Margin comments on the full-infiltration time T_q = N R²/(2 q D Cₛ)

Conventions. A precursor vapour enters a polymer body and is bound at fixed traps. The shape index q is 1 for a slab of half-thickness R entered through both faces, 2 for a long cylinder of radius R entered through its side, and 3 for a sphere of radius R. The coordinate r is the distance from the midplane, axis or centre. N is the number of traps per volume, c(r,t) the number of free (unbound) molecules per volume, and D the constant diffusivity of the free molecules. Cₛ is the value of c just inside the surface, held constant from t = 0 on. The body starts empty and keeps its size.

Trapping is immediate and irreversible, with one molecule per trap. Free molecules and empty traps therefore do not coexist: a sharp front at r = ρ(t) separates a filled shell ρ < r < R from an untouched core, and c = 0 at the front.

COMMENT 1, beside "the flux at the front feeds the traps"

Problem 1. Find the speed v = −dρ/dt of the front from the profile c. Why does the balance contain N alone, and not N plus a free concentration?

Solution. In a short time dt the front sweeps a layer of thickness v dt. Per unit area this layer has N v dt traps to fill. The molecules arrive by diffusion from the shell, with inward flux D ∂c/∂r taken at r = ρ on the shell side.

The layer also takes up free molecules. Since c = 0 at the front and c rises linearly behind it to first order, the free concentration in the layer is of order dt, and its content is of order dt². Dividing the balance by dt and letting dt → 0 removes this term:

N v = D (∂c/∂r) at r = ρ.   (1)

The free molecules stored in the rest of the shell are a separate matter. They enter through the diffusion equation, and Comment 5 accounts for them.

COMMENT 2, beside "the profile is taken as steady"

Problem 2. Drop ∂c/∂t in the shell. Find the profile and the front speed for all three shapes with one formula.

Solution. The steady diffusion equation with the symmetry of index q is

d/dr [ r^(q−1) dc/dr ] = 0.

Hence r^(q−1) dc/dr is a constant K. Define

g(r) = ∫ from r to R of u^(1−q) du,

which gives

q = 1: g = R − r
q = 2: g = ln(R/r)
q = 3: g = 1/r − 1/R.

Integrating dc/dr = K r^(1−q) from ρ, where c = 0, to R, where c = Cₛ, gives Cₛ = K g(ρ). The profile is c = Cₛ [1 − g(r)/g(ρ)], and the slope at the front is Cₛ/[ρ^(q−1) g(ρ)]. Equation (1) becomes

v = D Cₛ / [N ρ^(q−1) g(ρ)].   (2)

For the sphere this reads v = D Cₛ R/[N ρ (R − ρ)]. The product ρ(R − ρ) is largest at ρ = R/2, so the front is slowest there, with

v_min = 4 D Cₛ/(N R).

In the outer half of the radius the growing diffusion path slows the front. In the inner half the shrinking front area, which leaves fewer traps per step, speeds it up.

COMMENT 3, beside "integration gives the factor 2q"

Problem 3. Obtain the time at which the front reaches r = 0. Show where the 2 and the q come from. Which R belongs to a film of thickness L on a sealed substrate?

Solution. From (2), dt = −[N/(D Cₛ)] ρ^(q−1) g(ρ) dρ. The time to reach ρ is

t(ρ) = N H(ρ)/(D Cₛ),  H(ρ) = ∫ from ρ to R of s^(q−1) g(s) ds.   (3)

For ρ = 0, H is a double integral over the region 0 < s < u < R:

H(0) = ∫∫ s^(q−1) u^(1−q) du ds.

Do the s-integral first. It runs from 0 to u and gives u^q/q. The powers of u then combine to u^(1−q) u^q = u, whatever q is:

H(0) = (1/q) ∫ from 0 to R of u du = R²/(2q).

The 1/q is the volume integral of the shape, and the 1/2 comes from the remaining linear path integral. Therefore

T_q = N R²/(2 q D Cₛ),   (4)

that is, N R²/(2 D Cₛ) for the slab, N R²/(4 D Cₛ) for the cylinder and N R²/(6 D Cₛ) for the sphere. At equal R, D, Cₛ and N the times stand as 6 : 3 : 2.

A film of thickness L on a sealed substrate is entered through one face, and its front must cross the whole thickness. The equations ahead of and behind this front are those of one half of the slab, so R = L. The same film open on both faces has R = L/2 and fills in a quarter of the time.

COMMENT 4, beside "the front then moves inward"

Problem 4. Give the front position as a function of time for each shape. For the sphere, solve for the position explicitly and find the filled fraction of traps at half of the full time.

Solution. Put y = ρ/R and τ = t/T_q. Evaluating H(ρ)/H(0) from (3) gives

slab: τ = (1 − y)²
cylinder: τ = 1 − y² + 2y² ln y
sphere: τ = 1 − 3y² + 2y³.

For the sphere write y = 1/2 + z. The quadratic term cancels:

τ = 1/2 − (3/2) z + 2z³.

With z = sin φ and the identity sin 3φ = 3 sin φ − 4 sin³ φ this is τ = 1/2 − (1/2) sin 3φ. The branch that runs from y = 1 at τ = 0 to y = 0 at τ = 1 is

y = 1/2 + sin[ (1/3) arcsin(1 − 2τ) ].   (5)

The filled fraction of traps is X = 1 − y³. At τ = 1/2 the arcsine vanishes, so y = 1/2 and X = 7/8. The last eighth of the traps takes as long as the first seven eighths. A reading of the mass gain near 7/8 of its final value thus marks half of the full time, not its end.

Solving the three relations τ(y) for the front position gives the curves of y = ρ/R against τ = t/T_q, with the steady profile and each shape's time scaled by its own T_q. The slab's front slows all the way to the midplane, whereas the sphere's curve is flattest at y = 1/2, reached at τ = 1/2, and steepens again towards the centre.

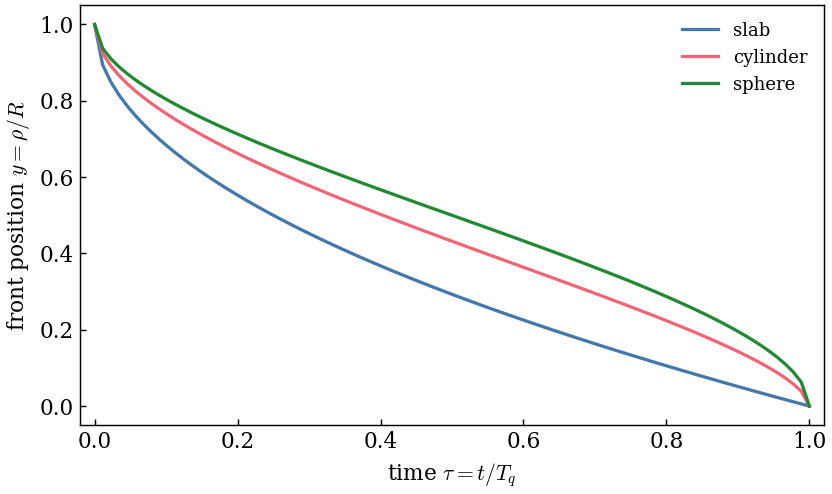

COMMENT 5, beside "for Cₛ much less than N"

Problem 5. Restore ∂c/∂t. Show that the true time t to reach any front position ρ obeys

N H(ρ)/(D Cₛ) ≤ t ≤ (1 + Cₛ/N) N H(ρ)/(D Cₛ).   (6)

Solution. The full equation in the shell is

∂c/∂t = D r^(1−q) ∂/∂r [ r^(q−1) ∂c/∂r ].

Weight the free molecules with g and define

M(t) = ∫ from ρ to R of r^(q−1) g(r) c(r,t) dr.

The moving lower limit adds nothing to dM/dt, because c = 0 there. Insert the diffusion equation and integrate by parts once:

dM/dt = D [ g r^(q−1) ∂c/∂r ] from ρ to R − D ∫ g′ r^(q−1) (∂c/∂r) dr.

In the bracket the upper limit vanishes because g(R) = 0. The lower limit gives −D g(ρ) ρ^(q−1) ∂c/∂r, which by (1) equals −N v ρ^(q−1) g(ρ). In the last integral g′ = −r^(1−q), so the integrand is −∂c/∂r and the term equals +D Cₛ. Together:

dM/dt = D Cₛ − N v ρ^(q−1) g(ρ).

Integrate from t = 0, where M = 0. Since v dt = −dρ, the last term yields N H(ρ), and

D Cₛ t = N H(ρ) + M(t).   (7)

No steady profile was used. The maximum principle for the diffusion equation, with boundary values 0 and Cₛ and an empty start, gives 0 ≤ c ≤ Cₛ. Hence 0 ≤ M ≤ Cₛ H(ρ), and (7) turns into (6).

At ρ = 0 this says that the true full time lies between T_q and (1 + Cₛ/N) T_q. The steady profile gives a lower bound, and the relative amount by which the true time exceeds it is at most Cₛ/N for each of the three shapes. This is the precise content of the condition Cₛ ≪ N.

COMMENT 6, beside "the slab can be solved without approximation"

Problem 6. Test (6) and (7) on the slab, where the full equation has a closed solution. Find the first correction to T₁.

Solution. Let x = R − r be the depth below one face. Until the two fronts meet, each half behaves like a half-space. Try

c = Cₛ [1 − erf(x/√(4Dt))/erf λ],  front depth = 2λ√(Dt).

This solves the diffusion equation, equals Cₛ at x = 0 and vanishes at the front. The front speed is λ√(D/t), and the inward flux at the front is Cₛ √(D/(πt)) exp(−λ²)/erf λ. Equation (1) fixes λ:

√π λ exp(λ²) erf λ = Cₛ/N.   (8)

The front depth reaches R at t = R²/(4λ²D). Divided by T₁ this is

t/T₁ = Cₛ/(2Nλ²) = √π exp(λ²) erf λ/(2λ).

For small λ the expansion √π exp(λ²) erf λ = 2λ + (4/3)λ³ + … gives t/T₁ = 1 + (2/3)λ² + …, while (8) gives Cₛ/N = 2λ² + …. Eliminating λ²,

t/T₁ = 1 + Cₛ/(3N) + ….

The first correction is one third of the upper limit in (6). Equation (7) explains the third: at the end the steady slab profile is c = Cₛ r/R, so M = ∫ (R − r) Cₛ (r/R) dr = Cₛ R²/6, which is one third of Cₛ H(0) = Cₛ R²/2.

For a chosen ratio Cₛ/N = 0.5, the root of (8) is λ = 0.465, and t/T₁ = 1.157. This lies between 1 and 1 + Cₛ/N, as (6) demands.

COMMENT 7, beside "apply this to a polymer bead"

Problem 7. A model poly(2-vinylpyridine) bead of radius 500 nm is exposed on all sides to a precursor that binds to the pyridine nitrogen. The model uses these assumed parameters: a polymer density of 1100 kg/m³, one accessible trap per pyridine ring, D = 10⁻¹¹ cm²/s and Cₛ = 10²⁰ cm⁻³. Find the trap density, the full-infiltration time with its bounds, the slowest front speed, and the filled fraction after an exposure of 600 s.

Solution. The repeat unit C₇H₇N has a mass of 105.14 amu and carries one pyridine ring. With one trap per ring, N is the density divided by this mass:

N = 6.30 × 10²¹ cm⁻³.

The ratio that controls the steady-profile step is Cₛ/N = 0.0159.

The bead is a sphere, so q = 3:

T₃ = N R²/(6 D Cₛ) = 2630 s.

By (6) the full time of the model bead lies between T₃ and (1 + Cₛ/N) T₃ = 2670 s. An exposure as long as the upper bound fills every trap under the stated premises.

The front is slowest at half the radius, where v_min = 4 D Cₛ/(N R) = 0.127 nm/s.

For the exposure of 600 s, τ = t/T₃ = 0.229. Equation (5) gives y = 0.690, a front radius of 345 nm, and the filled fraction X = 1 − y³ = 0.671. This is the steady-profile value. By (6) the steady-profile time for the true front position lies between t/(1 + Cₛ/N) and t, so the true fraction lies between 0.667 and 0.671.

With the same parameters, a fibre of the same radius needs T₂ = 3940 s and a film of half-thickness R, open on both faces, needs T₁ = 7880 s. Using the film formula for the bead would overstate T₃ by a factor of 3.

The parameters enter T₃ through the combination D Cₛ/N. A measured full time of a bead of known radius therefore fixes this combination within the steady-profile formula, and an independent value of Cₛ/N is needed to extract D. Doubling the radius multiplies the time by 4; doubling Cₛ at fixed D and N halves T₃ but also doubles the relative width of the bounds in (6).